# Pairwise dispersion correction for layered solids

A pairwise dispersion correction to a semi-empirical energy can be summed over parallel sheets of atoms. The sum gives the dispersion contribution to three quantities: the binding energy of a bilayer, the work to lift one sheet off a thick stack (exfoliation), and the work to split a thick stack in two (cleavage). All three follow from one integral over a plane, with or without Becke–Johnson damping.

## Premises and conventions

**P1. Additive correction.** The total energy is $E=E_{\mathrm{SCF}}+E_{\mathrm{disp}}$. Here $E_{\mathrm{SCF}}$ is the self-consistent-field energy of an MNDO-type or orthogonalisation-corrected method, including its core–core repulsion. The correction is a function of the nuclear positions,

$$E_{\mathrm{disp}}=\sum_{A<B}v(R_{AB}), \tag{1}$$

where $R_{AB}$ is the distance between atoms $A$ and $B$, and each pair is counted once. Unless stated otherwise, every energy below is the contribution of $E_{\mathrm{disp}}$.

**P2. Pair law.** All atoms are of one kind and interact through

$$v(R)=-\frac{C_6}{R^6+R_0^6}. \tag{2}$$

The coefficient $C_6>0$ and the damping radius $R_0\ge 0$ are constants, independent of the surroundings of an atom. Any overall scaling factor is absorbed in $C_6$. The choice $R_0=0$ gives the undamped law $-C_6/R^6$, and $R_0>0$ gives the Becke–Johnson (rational) damped law. The model contains no $R^{-8}$ term and no three-body term.

**P3. Geometry.** The sheets are flat, parallel and infinite, with all nuclei of a sheet in one plane. Each sheet has $s$ atoms per unit area. In a stack, neighbouring sheets are a distance $d>0$ apart. The symbol $z$ denotes the distance between two arbitrary sheets.

**P4. Uniform sheets.** In the interaction between different sheets, the atoms of each sheet are spread uniformly over its plane. Step 2 shows that this is the same as averaging over the lateral displacement of two crystalline sheets.

**P5. Rigid separation.** When a stack is pulled apart, the positions of the atoms within each part stay fixed.

**Signs.** The interaction energy per unit area of two sheets is $e(z)$. It is zero at infinite separation and negative for attraction. A work of separation $W$ is the energy of the separated parts minus that of the joined system, so it is positive for attraction. It is quoted per unit area of the cut, with that area counted once.

## Step 1. Reduce the pair sum to one integral

For two sheets, the pairs in Eq. (1) fall into three groups: both atoms in the lower sheet, both in the upper sheet, and one in each. By P5 the first two groups do not change with $z$, so they cancel from every work of separation. The third group is the interaction energy.

Choose an atom in the upper sheet and measure the in-plane distance $\rho$ from the point directly beneath it. A ring of radius $\rho$ and width $\mathrm{d}\rho$ in the lower sheet holds $2\pi s\rho\,\mathrm{d}\rho$ atoms by P4. Each of them lies at the distance $\sqrt{\rho^2+z^2}$ from the chosen atom. The energy of this atom in the field of the lower sheet is therefore

$$\varepsilon(z)=s\int_0^\infty 2\pi\rho\;v\!\left(\sqrt{\rho^2+z^2}\right)\mathrm{d}\rho .$$

A unit area of the upper sheet holds $s$ such atoms, so $e=s\varepsilon$. No factor $1/2$ enters here: one member of each pair is taken from the upper sheet and the other from the lower sheet, so each pair appears once. Inserting Eq. (2) gives

$$e(z)=-s^2C_6\int_0^\infty\frac{2\pi\rho\,\mathrm{d}\rho}{(\rho^2+z^2)^3+R_0^6}. \tag{3}$$

Now substitute the squared interatomic distance, $u=\rho^2+z^2$. Then $\mathrm{d}u=2\rho\,\mathrm{d}\rho$, and $\rho=0$ corresponds to $u=z^2$:

$$\boxed{\,e(z)=-\pi s^2C_6\int_{z^2}^{\infty}\frac{\mathrm{d}u}{u^3+R_0^6}\,} \tag{4}$$

The integrand is positive and at most $u^{-3}$, so the integral converges for every $z>0$. The separation appears in the lower limit and nowhere else.

## Step 2. Relate the uniform sheet to a lattice

Let both sheets be two-dimensional crystals with the same lattice vectors $\mathbf L$ and cell area $A_c$. Each cell holds $n_b$ atoms at in-plane positions $\mathbf b_\alpha$, so that $s=n_b/A_c$. Let the upper sheet be displaced sideways by a vector $\mathbf t$. Summing Eq. (1) over the atoms of one upper cell and over the whole lower sheet gives the energy per unit area

$$e_{\mathrm{lat}}(z,\mathbf t)=\frac{1}{A_c}\sum_{\alpha,\beta}S(\mathbf t+\mathbf b_\alpha-\mathbf b_\beta),\qquad S(\boldsymbol\delta)=\sum_{\mathbf L}v\!\left(\sqrt{|\mathbf L+\boldsymbol\delta|^2+z^2}\right). \tag{5}$$

Average this expression over all $\mathbf t$ in one cell. Every term has the same sign, so by Tonelli's theorem the sum over $\mathbf L$ and the integral over $\mathbf t$ may be interchanged. The copies of the cell shifted by all $\mathbf L$ cover the plane once. Hence, for any fixed $\boldsymbol\delta$,

$$\frac{1}{A_c}\int_{\mathrm{cell}}S(\mathbf t+\boldsymbol\delta)\,\mathrm{d}^2t=\frac{1}{A_c}\int_{\mathrm{plane}}v\!\left(\sqrt{\rho^2+z^2}\right)\mathrm{d}^2\rho .$$

The right-hand side does not depend on $\boldsymbol\delta$, so the $n_b^2$ terms in Eq. (5) have equal averages. Their total carries the prefactor $n_b^2/A_c^2=s^2$, which reproduces Eq. (3).

Thus $e(z)$ is the mean of the lattice energy over all lateral displacements. The energy of a particular stacking is given by Eq. (5), and its deviation from $e(z)$ averages to zero over the cell.

## Step 3. Two sheets without damping

For $R_0=0$ the integral in Eq. (4) is

$$\int_{z^2}^\infty\frac{\mathrm{d}u}{u^3}=\left[-\frac{1}{2u^2}\right]_{z^2}^{\infty}=\frac{1}{2z^4}.$$

With a subscript 0 marking the undamped energy,

$$\boxed{\,e_0(z)=-\frac{\pi s^2C_6}{2z^4}\,} \tag{6}$$

The integration over a plane has turned the inverse sixth power into an inverse fourth power. Since $C_6$ is an energy times a length to the sixth power and $s^2$ is a length to the power $-4$, Eq. (6) is an energy per area.

The work to separate an undamped bilayer of spacing $d$ sets the scale for all later results:

$$w_0\equiv-e_0(d)=\frac{\pi s^2C_6}{2d^4}. \tag{7}$$

## Step 4. Count the sheet pairs in a stack

Cut a stack into an upper block of $M$ sheets and a lower block of $N$ sheets. Number the sheets of each block outward from the cut, $i=1,\dots,M$ and $j=1,\dots,N$. Sheet $i$ lies $(i-1)d$ above the bottom of its block, sheet $j$ lies $(j-1)d$ below the top of its block, and the gap adds one more $d$. The two sheets are therefore $(i+j-1)d$ apart.

By P1 and P2, the energy of a pair of sheets is unaffected by the sheets between them. By P5, pairs within one block keep their energy during the separation. The work of separation is then minus the sum over all pairs that straddle the cut:

$$W(M,N)=-\sum_{i=1}^{M}\sum_{j=1}^{N}e\big((i+j-1)d\big). \tag{8}$$

Let $N\to\infty$ and collect the terms with the same $n=i+j-1$. For a given $n$, the index $j=n+1-i$ must be at least 1, which requires $i\le n$. The size of the upper block requires $i\le M$. There are thus $\min(n,M)$ pairs at the distance $nd$, and

$$W(M,\infty)=-\sum_{n=1}^{\infty}\min(n,M)\,e(nd). \tag{9}$$

The regrouping is allowed because all terms have one sign. The series converges even for $M\to\infty$, because Eq. (4) gives $|e(nd)|\le w_0/n^4$.

Three cases define the quantities of interest:

- **Bilayer binding**, $M=N=1$: a single pair at the distance $d$.
- **Exfoliation**, $M=1$ and $N\to\infty$: one pair at each distance $nd$.
- **Cleavage**, $M,N\to\infty$: $n$ pairs at each distance $nd$.

The corresponding works are

$$W_{\mathrm{bi}}=-e(d),\qquad W_{\mathrm{exf}}=-\sum_{n=1}^\infty e(nd),\qquad W_{\mathrm{cl}}=-\sum_{n=1}^\infty n\,e(nd). \tag{10}$$

The weight $\min(n,M)$ grows with $M$ for $n>M$, and every $e(nd)$ is negative. It follows that $W_{\mathrm{bi}}<W_{\mathrm{exf}}<W_{\mathrm{cl}}$, with or without damping.

### The zeta factors

Without damping, Eqs. (6) and (7) give $-e_0(nd)=w_0/n^4$. With the Riemann zeta function $\zeta(p)=\sum_{n\ge1}n^{-p}$, Eq. (10) becomes

$$\boxed{\,W_{\mathrm{bi}}=w_0,\qquad W_{\mathrm{exf}}=\zeta(4)\,w_0,\qquad W_{\mathrm{cl}}=\zeta(3)\,w_0\qquad(R_0=0)\,} \tag{11}$$

The factor $\zeta(4)=\pi^4/90$ equals 1.082, and $\zeta(3)$ equals 1.202. Neither depends on $s$, $C_6$ or $d$. The two sheets adjacent to the cut contribute $w_0$ in each case, which is 92.4 % of the undamped exfoliation work and 83.2 % of the undamped cleavage work.

### Bulk binding and surface energy

A free slab of $N$ sheets contains $N-n$ pairs at the distance $nd$. Its interlayer energy per unit area is

$$U_N=\sum_{n=1}^{N-1}(N-n)\,e(nd).$$

Extend the sum to infinity, subtract the added terms, and use Eq. (10):

$$U_N=-N\,W_{\mathrm{exf}}+W_{\mathrm{cl}}+\sum_{n>N}(n-N)\,e(nd). \tag{12}$$

The last sum is at most $w_0\sum_{n>N}n^{-3}$ in magnitude, so it vanishes as $N\to\infty$. The term proportional to $N$ shows that the interlayer binding energy per sheet and per unit area in the bulk equals $W_{\mathrm{exf}}$. The constant term is the excess energy of the two faces of the slab. The surface energy of one face is therefore

$$\gamma=\tfrac12W_{\mathrm{cl}}. \tag{13}$$

Both statements hold for any $R_0\ge0$.

## Step 5. Two sheets with Becke–Johnson damping

For $R_0>0$, put $u=R_0^2\,y$ in Eq. (4). The differential supplies $R_0^2$ and the denominator supplies $R_0^6$, so

$$e(z)=-\frac{\pi s^2C_6}{R_0^4}\,G\!\left(\frac{z^2}{R_0^2}\right),\qquad G(x)=\int_x^\infty\frac{\mathrm{d}y}{1+y^3}. \tag{14}$$

The denominator factorises as $1+y^3=(1+y)(y^2-y+1)$, which gives the partial fractions

$$\frac{1}{1+y^3}=\frac{1}{3(1+y)}-\frac{2y-1}{6(y^2-y+1)}+\frac{1}{2(y^2-y+1)}.$$

In the first two terms the numerator is proportional to the derivative of the denominator, so they integrate to logarithms. In the third, completing the square gives $y^2-y+1=(y-\tfrac12)^2+\tfrac34$, so it integrates to an arctangent. An antiderivative is

$$H(y)=\frac16\ln\frac{(1+y)^2}{y^2-y+1}+\frac{1}{\sqrt3}\arctan\frac{2y-1}{\sqrt3}.$$

As $y\to\infty$, the argument of the logarithm tends to 1 and the arctangent tends to $\pi/2$. Hence $H(\infty)=\pi/(2\sqrt3)$, and $G(x)=H(\infty)-H(x)$ is

$$\boxed{\,G(x)=\frac{1}{\sqrt3}\left(\frac{\pi}{2}-\arctan\frac{2x-1}{\sqrt3}\right)-\frac16\ln\frac{(1+x)^2}{x^2-x+1}\,} \tag{15}$$

At $x=0$ the logarithm vanishes and the arctangent equals $-\pi/6$, so $G(0)=2\pi/(3\sqrt3)$. The damped energy therefore stays finite as the sheets approach each other, whereas Eq. (6) diverges:

$$e(0)=-\frac{2\pi^2s^2C_6}{3\sqrt3\,R_0^4}.$$

### The damping factor

Define the damping factor as the ratio of the damped to the undamped energy, $D=e(z)/e_0(z)$. Equations (6) and (14) give $D=2x^2G(x)$ with $x=z^2/R_0^2$. Substituting $y=x/\eta$ in the integral for $G$ maps its range onto $0<\eta\le1$. In terms of $q=x^{-3}=(R_0/z)^6$,

$$D(q)=2x^2G(x)=2\int_0^1\frac{\eta\,\mathrm{d}\eta}{1+q\eta^3}. \tag{16}$$

The integrand decreases as $q$ increases, so $D$ falls monotonically from $D(0)=1$. For $q>0$ and $\eta>0$ we have $1-q\eta^3<1/(1+q\eta^3)<1$. Multiplying by $2\eta$ and integrating gives

$$1-\tfrac25\,q<D(q)<1. \tag{17}$$

The damped energy thus approaches Eq. (6) at large separation, with a relative difference below $\tfrac25(R_0/z)^6$.

For $q<1$, that is for $z>R_0$, the geometric series for $1/(1+q\eta^3)$ converges uniformly on the range of integration. Integrating it term by term gives

$$D(q)=\sum_{k=0}^\infty\frac{2(-q)^k}{3k+2}=1-\frac25q+\frac14q^2-\dots \tag{18}$$

### The attractive stress

The force per unit area that pulls two sheets together is $\sigma=\mathrm{d}e/\mathrm{d}z$. Differentiating Eq. (4) with respect to its lower limit gives

$$\sigma(z)=\frac{2\pi s^2C_6\,z}{z^6+R_0^6}. \tag{19}$$

Its derivative is proportional to $R_0^6-5z^6$, so the damped stress has its maximum at $z=5^{-1/6}R_0$.

Since $\sigma>0$ for every $z>0$, the dispersion term has no minimum at a finite, nonzero spacing. An equilibrium of the bilayer requires the self-consistent-field energy per unit area to have the slope $-\sigma$, which means that it must be repulsive there. The spacing $d$ is accordingly an input to the formulas on this page.

## Step 6. Stacks with damping

From here on, let $q=(R_0/d)^6$ refer to the spacing of the stack. A pair of sheets at the distance $nd$ then has the damping factor $D(q/n^6)$, and Eq. (10) becomes

$$W_{\mathrm{bi}}=w_0D(q),\qquad W_{\mathrm{exf}}=w_0\sum_{n=1}^\infty\frac{D(q/n^6)}{n^4},\qquad W_{\mathrm{cl}}=w_0\sum_{n=1}^\infty\frac{D(q/n^6)}{n^3}. \tag{20}$$

Because $D$ is a decreasing function, $D(q/n^6)>D(q)$ for every $n\ge2$: distant pairs are damped less than the nearest pair. It follows that

$$\frac{W_{\mathrm{exf}}}{W_{\mathrm{bi}}}>\zeta(4),\qquad\frac{W_{\mathrm{cl}}}{W_{\mathrm{bi}}}>\zeta(3)\qquad(R_0>0). \tag{21}$$

The zeta factors of Eq. (11) belong to the undamped law. With damping they are lower bounds on the two ratios.

For $d>R_0$, insert Eq. (18) into Eq. (20). The double series converges absolutely, since it is dominated by $2\zeta(3)\sum_k q^k$, so the sum over $n$ may be done first:

$$W_{\mathrm{exf}}=w_0\sum_{k=0}^\infty\frac{2(-q)^k}{3k+2}\,\zeta(6k+4),\qquad W_{\mathrm{cl}}=w_0\sum_{k=0}^\infty\frac{2(-q)^k}{3k+2}\,\zeta(6k+3). \tag{22}$$

The terms with $k=0$ reproduce Eq. (11).

A shorter estimate, available for any $q>0$, damps the nearest pair and leaves the others undamped:

$$\widetilde W_{\mathrm{exf}}=w_0\,[D(q)+\zeta(4)-1],\qquad\widetilde W_{\mathrm{cl}}=w_0\,[D(q)+\zeta(3)-1]. \tag{23}$$

By Eq. (17), each damping factor that has been replaced by 1 was raised by less than $2q/(5n^6)$. Summing these differences over $n\ge2$ with the weights $n^{-4}$ and $n^{-3}$ bounds the errors:

$$0<\widetilde W_{\mathrm{exf}}-W_{\mathrm{exf}}<\tfrac25\,q\,[\zeta(10)-1]\,w_0,\qquad 0<\widetilde W_{\mathrm{cl}}-W_{\mathrm{cl}}<\tfrac25\,q\,[\zeta(9)-1]\,w_0. \tag{24}$$

Equations (4), (10) and (20) hold under P1–P5 for any $R_0\ge0$. Equation (11) needs $R_0=0$ in addition, and Eq. (22) needs $d>R_0$.

## Numerical illustration: a model of bilayer graphene

Take two flat honeycomb sheets of carbon atoms. The four parameters below are assumed round values, so the results are those of the model and are not measured properties of graphene.

| Assumed parameter | Symbol | Value |
|---|---|---|
| In-plane lattice constant | $a$ | 2.5 Å |
| Sheet spacing | $d$ | 3.4 Å |
| Dispersion coefficient | $C_6$ | 15 eV Å⁶ |
| Damping radius | $R_0$ | 3.0 Å |

**Density.** The honeycomb cell has the area $A_c=\sqrt3\,a^2/2$ and holds two atoms. The density $s=4/(\sqrt3\,a^2)$ is therefore 0.370 atoms per Å².

**Bilayer.** Equation (7) gives an undamped binding energy $w_0$ of 24.07 meV/Å². For the damped law, $x=d^2/R_0^2$ is 1.284 and $q$ is 0.472. Equation (15) gives $G(x)$ = 0.2585, and Eq. (16) gives $D$ = 0.8529. Damping thus lowers the binding energy by 14.7 %, to 20.53 meV/Å². Dividing by $s$ gives 55.6 meV per atom of one sheet.

The attractive stress from Eq. (19) is 3.08 GPa. For the assumed spacing to be an equilibrium, the self-consistent-field part must supply a repulsive stress of this size.

**Comparison with the lattice sum.** Let the primitive vectors $\mathbf a_1$ and $\mathbf a_2$ have length $a$ and enclose the angle $\pi/3$. The two atoms of a cell lie at $\mathbf 0$ and $\boldsymbol\tau=(\mathbf a_1+\mathbf a_2)/3$. In Bernal (AB) stacking the upper sheet is displaced by $\mathbf t=\boldsymbol\tau$, so the four arguments of $S$ in Eq. (5) are $\mathbf 0$, $\boldsymbol\tau$, $\boldsymbol\tau$ and $2\boldsymbol\tau$. The function $S$ is even and has the period of the lattice, and $3\boldsymbol\tau$ is a lattice vector. Hence $S(2\boldsymbol\tau)=S(\boldsymbol\tau)$, and

$$e_{\mathrm{AB}}=\frac{S(\mathbf 0)+3S(\boldsymbol\tau)}{A_c}.$$

Summing the damped law over $\mathbf L=m_1\mathbf a_1+m_2\mathbf a_2$ with $|m_1|,|m_2|\le15$ gives a binding energy $-e_{\mathrm{AB}}$ of 20.53 meV/Å². This agrees with the uniform-sheet value to within one part in a thousand.

**Stacks of the same sheets.** Since $d>R_0$, Eq. (22) applies; it is summed here through $k=40$. The undamped column follows from Eq. (11), and the surface energy from Eq. (13).

| Quantity | Undamped (J/m²) | Damped (J/m²) | Damped value divided by damped $W_{\mathrm{bi}}$ |
|---|---|---|---|
| Bilayer binding, $W_{\mathrm{bi}}$ | 0.386 | 0.329 | 1 |
| Exfoliation, $W_{\mathrm{exf}}$ | 0.417 | 0.361 | 1.096 |
| Cleavage, $W_{\mathrm{cl}}$ | 0.464 | 0.407 | 1.236 |
| Surface energy, $\gamma$ | 0.232 | 0.203 | 0.618 |

The exfoliation and cleavage ratios exceed $\zeta(4)$ and $\zeta(3)$, as Eq. (21) requires. Multiplying the damped bilayer energy by the zeta factors would underestimate the exfoliation work of this model by 1.3 % and its cleavage work by 2.8 %. Damping the nearest pair and leaving the others undamped, as in Eq. (23), overestimates them by 0.020 % and 0.036 % respectively, within the bounds of Eq. (24).

How large can the damping radius be before the zeta factors fail? The plot shows $W_{\mathrm{exf}}/W_{\mathrm{bi}}$ and $W_{\mathrm{cl}}/W_{\mathrm{bi}}$ from Eq. (20) against $R_0$ at the fixed spacing $d$ = 3.4 Å; neither ratio depends on $s$ or $C_6$. Both stay close to their lower bounds $\zeta(4)$ and $\zeta(3)$ while $R_0$ is well below $d$, lie slightly above them at the assumed 3.0 Å, and rise steeply once $R_0$ exceeds $d$, because the nearest pair is damped much more than the distant ones.

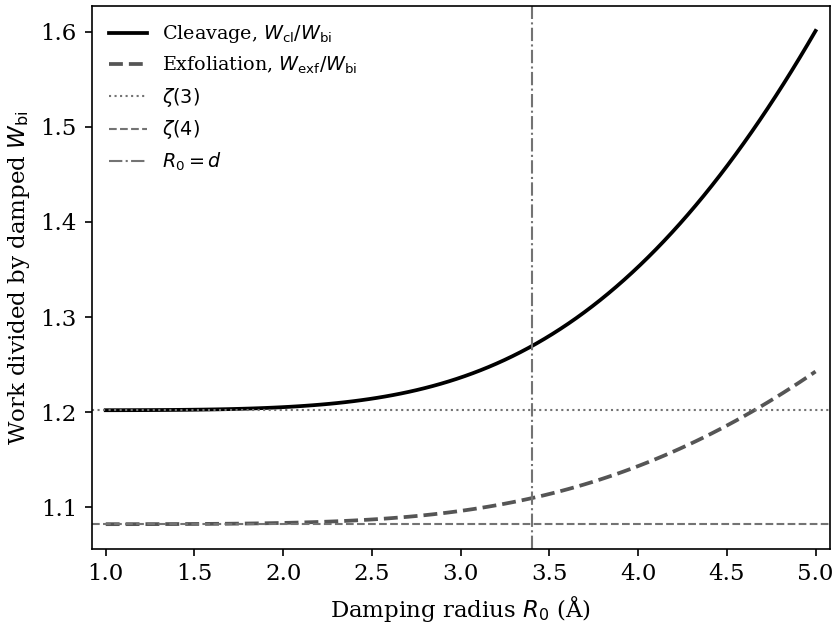

